# Void passages in an fcc crystal and in a silica glass

In a face-centred cubic crystal of equal spheres, a small probe going from a tetrahedral void to the neighbouring octahedral void passes through a triangle of atoms. The narrowest point is the triangle's centre, at a distance from the atoms equal to its circumradius, $\rho_f$. In a network of voids for silica glass, built from the oxygen positions alone, each link (a Voronoi edge) also belongs to three atoms and stands perpendicular to their plane. What changes is where the link begins and ends.

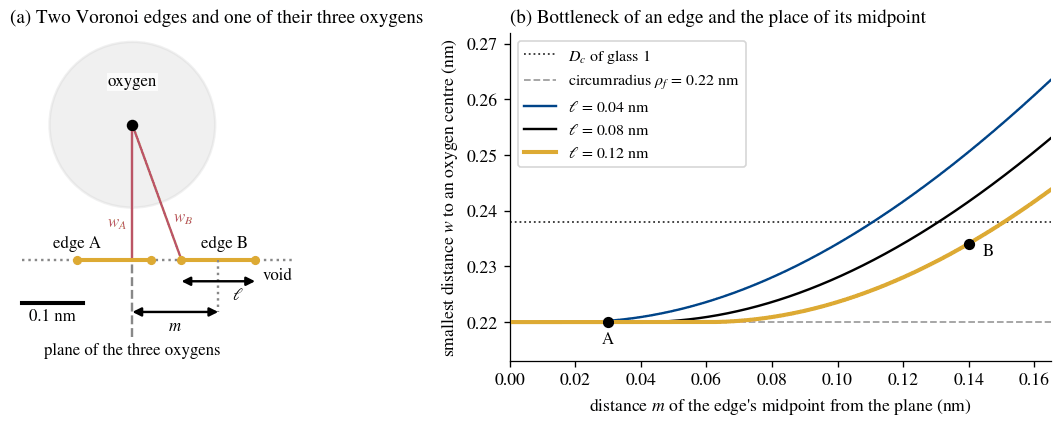

**What carries over.** Every point of a link is equally far from its three oxygens. At height $z$ above their plane, that distance is $\sqrt{\rho_f^2+z^2}$. Edge A in the sketch crosses the plane, as the fcc link does, so its bottleneck lies on the flat part of the yellow curve.

The fcc link can never leave that flat part. Its ends lie on opposite sides of the triangle, at heights in the ratio 1:2, so its midpoint is at $m=\ell/6$, where $\ell$ is the link's length. Expanding the lattice changes $\rho_f$, $m$ and $\ell$ together and leaves this ratio alone.

**What changes.** Disorder can put both voids on the same side of the triangle, as for edge B. This happens for 659 of the 1716 faces in model glass 1. The probe then never goes through the ring on this link, and the tightest place is the end nearer the plane:

$$w=\sqrt{\rho_f^2+(m-\ell/2)^2},\qquad m>\ell/2 .$$

Length therefore acts in an unexpected direction. Go straight up from B to the black curve: with the midpoint held fixed, the shorter link has the wider bottleneck, because it reaches less far back towards the ring. That step also crosses the dotted line, $D_c$, the distance a link must offer to be open to the largest rigid probe that can percolate through this frozen glass.

**The scaling.** Read $m$ where each curve meets the dotted line and subtract half its $\ell$. All three results are about 0.09 nm. The curves are one curve, shifted by $\ell/2$, and a one-sided link is open when its nearer end stands at least

$$h=\sqrt{D_c^2-\rho_f^2}$$

above the plane.

**A new case.** Take a tighter ring, $\rho_f=0.20$ nm, and a link with $\ell=0.10$ nm. With $D_c=0.238$ nm, $h=0.129$ nm, so the link is open once $m\ge0.179$ nm. The crystal rule, $w=\rho_f$, would keep it closed at every $m$.

For glass 1 as a whole, using $\rho_f$ on every link still gives the same $D_c$ to 0.0001 nm. Misjudging individual links shifts the threshold only if it opens or closes a decisive route.